Roughness that minimises van der Waals adhesion in the Rumpf model

A smooth particle of radius R rests on a wafer that carries one hemispherical asperity of radius r. The asperity lifts the particle away from the wafer plane, which weakens one attraction, and adds an attraction of its own. The six problems below find the radius r at which the sum is least.

Premises and conventions
• F is the magnitude of the attractive force along the wafer normal. The van der Waals attraction is unretarded, and no other force is included.
• A > 0 is the Hamaker constant of particle and wafer across the medium between them. The asperity has the same composition as the wafer.
• All bodies are rigid. The gap at the point of closest approach is z₀.
• The flat side of the hemisphere lies on the wafer plane, so its height equals r. Its axis passes through the particle centre.
• Attractions are summed over pairs of volume elements, so the forces from separate parts of the wafer add.
• The lengths obey z₀ ≪ r ≪ R.

Problem 1. Force between curved surfaces

Two parallel half-spaces at distance h attract each other with the pressure p(h) = A/(6πh³). Find the force between a sphere of radius R and a plane at smallest gap D ≪ R, and then the force between two spheres of radii R and r at gap D ≪ r.

Solution

In Derjaguin's approximation each ring of the curved surface feels the pressure of parallel faces at the local gap. At distance ρ from the axis, the gap between sphere and plane is

h = D + ρ²/(2R).

Hence ρ dρ = R dh, and the force is

F = ∫ p(h) 2πρ dρ = 2πR ∫ p(h) dh, with h from D to ∞.

The integral of p is A/(12πD²), so

F(sphere, plane) = AR/(6D²).   (1)

The part of the integral beyond a gap H is the fraction D²/H² of the whole. With H of the order of R and D ≪ R this fraction is small, which justifies the upper limit ∞.

For two spheres the local gap is h = D + ρ²/(2R) + ρ²/(2r). This is the previous expression with R replaced by Rr/(R + r). Therefore

F(sphere, sphere) = A/(6D²) · Rr/(R + r).   (2)

Problem 2. Force on a particle that sits on an asperity

Write the total force on the particle as a function of r, and simplify it for r ≪ R.

Solution

The particle faces two bodies.

The asperity is at gap z₀. Its cap has the curvature of a sphere of radius r, so equation (2) with D = z₀ gives its force.

The wafer plane is farther away. The top of the asperity is at height r, and the lowest point of the particle is z₀ above that. Equation (1) with D = z₀ + r gives the force of the plane.

The sum is

F = (A/6) [ Rr/((R + r)z₀²) + R/(z₀ + r)² ].   (3)

Since Rr/(R + r) = r/(1 + r/R), replacing this factor by r raises the asperity term by the fraction r/R. For r ≪ R this gives the Rumpf form

F(r) = (A/6) [ r/z₀² + R/(z₀ + r)² ].   (4)

The first term rises with r and the second falls. At r = 0 the expression returns the force on a smooth wafer,

F₀ = AR/(6z₀²).   (5)

Problem 3. The radius of least force

Find the minimum of equation (4) over r ≥ 0, and the condition under which it lies at r > 0.

Solution

The first two derivatives are

dF/dr = (A/6) [ 1/z₀² − 2R/(z₀ + r)³ ],

d²F/dr² = AR/(z₀ + r)⁴.

The second derivative is positive for every r ≥ 0. The force is therefore a convex function of r, and a point of zero slope is its single global minimum. Zero slope requires

(z₀ + r)³ = 2Rz₀².

Let sₘ = (2Rz₀²)^(1/3) be the distance from the particle to the wafer plane at this point. Then

rₘ = sₘ − z₀ = (2Rz₀²)^(1/3) − z₀ = z₀ [ (2R/z₀)^(1/3) − 1 ].   (6)

This is positive when 2R/z₀ > 1, that is, when R > z₀/2. For R ≤ z₀/2 the slope is nowhere negative on r ≥ 0, and equation (4) is least at r = 0. The premise z₀ ≪ R places the particle in the first case.

The Hamaker constant has dropped out. At fixed z₀, a change of medium that keeps A positive changes the force but leaves rₘ where it is.

Problem 4. The least force

Find F at rₘ, its ratio to the force on a smooth wafer, and the shares of the two terms.

Solution

From sₘ³ = 2Rz₀² follows R/sₘ² = sₘ/(2z₀²). The two brackets in equation (4) become

asperity: (sₘ − z₀)/z₀²
plane: sₘ/(2z₀²).

Their sum gives

Fₘ = A/(6z₀²) · (3sₘ/2 − z₀).   (7)

Division by equation (5) gives

Fₘ/F₀ = (3/2) · 2^(1/3) · (z₀/R)^(2/3) − z₀/R.   (8)

For z₀ ≪ sₘ the asperity carries two thirds of the least force and the plane one third.

The smooth-wafer force grows in proportion to R. The leading part of Fₘ grows as R^(1/3), because sₘ does. An eightfold particle radius thus doubles sₘ, while F₀ becomes eight times as large.

Problem 5. Two checks on the asperity term

Equation (4) treats the particle as flat when seen from the asperity, and it treats the asperity by Derjaguin's approximation. Find how the minimum moves when (a) the curvature of the particle is kept, and (b) the hemisphere is summed over its volume. Make one change at a time.

Solution

(a) The derivative of equation (3) vanishes when

(z₀ + r)³ = 2Rz₀² (1 + r/R)².   (9)

Divide both sides by (1 + r/R)². The logarithmic derivative of the new left side is 3/(z₀ + r) − 2/(R + r), which is positive for z₀ ≪ R. The left side therefore rises steadily from z₀³ and meets 2Rz₀² once. The slope of F changes there from negative to positive, so the point is a minimum. Because the factor (1 + r/R)² exceeds 1, this minimum lies at a larger r than rₘ.

(b) With r ≪ R the particle acts on the asperity as a half-space. A layer of thickness dh at distance h from a half-space feels the force p(h) − p(h + dh) per area, so the force per volume is −dp/dh = A/(2πh⁴). At depth t below its top, the hemisphere has the cross-section π(2rt − t²) and the distance z₀ + t. Integration over t from 0 to r gives

F(asperity) = (A/6) [ r/z₀² − 1/z₀ + z₀(z₀ + 2r)/(z₀ + r)³ ].   (10)

The first term is the one in equation (4). The second lowers the force by A/(6z₀), but it does not depend on r and so does not move the minimum.

Add the plane term R/(z₀ + r)² inside the bracket and write s = z₀ + r. The slope of the total is zero when

s⁴ − (2Rz₀² + 4z₀³)s + 3z₀⁴ = 0.   (11)

The left side is convex in s and equals −2Rz₀³ at s = z₀, so it has one root above z₀. The slope of F has the sign of the left side, which makes this root a minimum. Solving equation (11) for s³ gives

s³ = 2Rz₀² + 4z₀³ − 3z₀⁴/s.

With s > z₀, the ratio s³/sₘ³ lies between 1 + z₀/(2R) and 1 + 2z₀/R. For z₀ ≪ R the position of the minimum is therefore nearly unchanged, although the force is lower.

Problem 6. A polystyrene sphere on silicon in water

A polystyrene sphere of diameter 200 nm rests on a silicon wafer in water. In the model, the three materials enter through A and z₀. Take an assumed Hamaker constant A = 2 × 10⁻²⁰ J and an assumed contact gap z₀ = 0.4 nm. Find the asperity radius of least adhesion, the force there, and the range of r in which the force is at most 5/4 of its least value. Apply the checks of Problem 5.

Solution

The particle radius is R = 100 nm. The distance to the wafer plane at the minimum is

sₘ = (2Rz₀²)^(1/3) = 3.17 nm,

and equation (6) gives

rₘ = 2.77 nm.

The ratios in the premises are z₀/rₘ = 0.144 and rₘ/R = 0.0277.

Equations (5) and (7) give

smooth wafer: F₀ = 2.08 nN
best asperity: Fₘ = 90.9 pN.

The asperity of radius rₘ reduces the force by a factor of 22.9. Equation (4) shows how the two terms trade places:

r (nm) | asperity (pN) | plane (pN) | total (pN)
0 | 0 | 2083.3 | 2083.3
2 | 41.7 | 57.9 | 99.5
2.77 | 57.8 | 33.1 | 90.9
5 | 104.2 | 11.4 | 115.6
10 | 208.3 | 3.1 | 211.4

At r = 2 nm the plane supplies the larger part. At r = 5 nm the asperity does, and a further increase of r raises the total.

The plot below shows the two terms of equation (4) and their sum against r, with R = 100 nm, A = 2 × 10⁻²⁰ J and z₀ = 0.4 nm held fixed. The total is least at the marked radius rₘ, which lies to the right of the crossing of the two terms, where the asperity already supplies the larger part. The total rises more steeply towards smaller r than towards larger r.

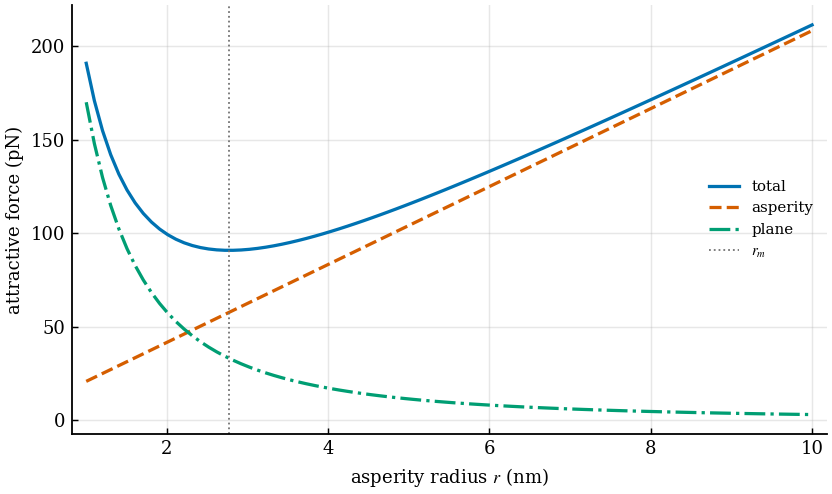

Because F is convex, the radii with F ≤ (5/4)Fₘ form one interval. Setting equation (4) equal to (5/4)Fₘ and solving on each side of rₘ gives the range from 1.65 nm to 4.88 nm.

Check (a): equation (9) puts the minimum at r = 2.83 nm, a shift of 2.15 % from rₘ.

Check (b): equation (11) puts it at r = 2.78 nm, a shift of 0.276 %. The total force at that point, with equation (10) for the asperity, is 82.8 pN instead of 90.9 pN. The volume sum thus changes the force by a larger fraction than the radius.

The assumed gap matters more for the radius than either check. With z₀ = 0.3 nm, equation (6) gives rₘ = 2.32 nm, and with z₀ = 0.5 nm it gives rₘ = 3.18 nm. The assumed A scales every force in the table by the same factor and leaves all the radii unchanged.

For this model particle, the van der Waals force is least on a single asperity of radius and height 2.77 nm. A smaller asperity leaves the particle too close to the wafer plane, and a larger one attracts it more strongly by itself.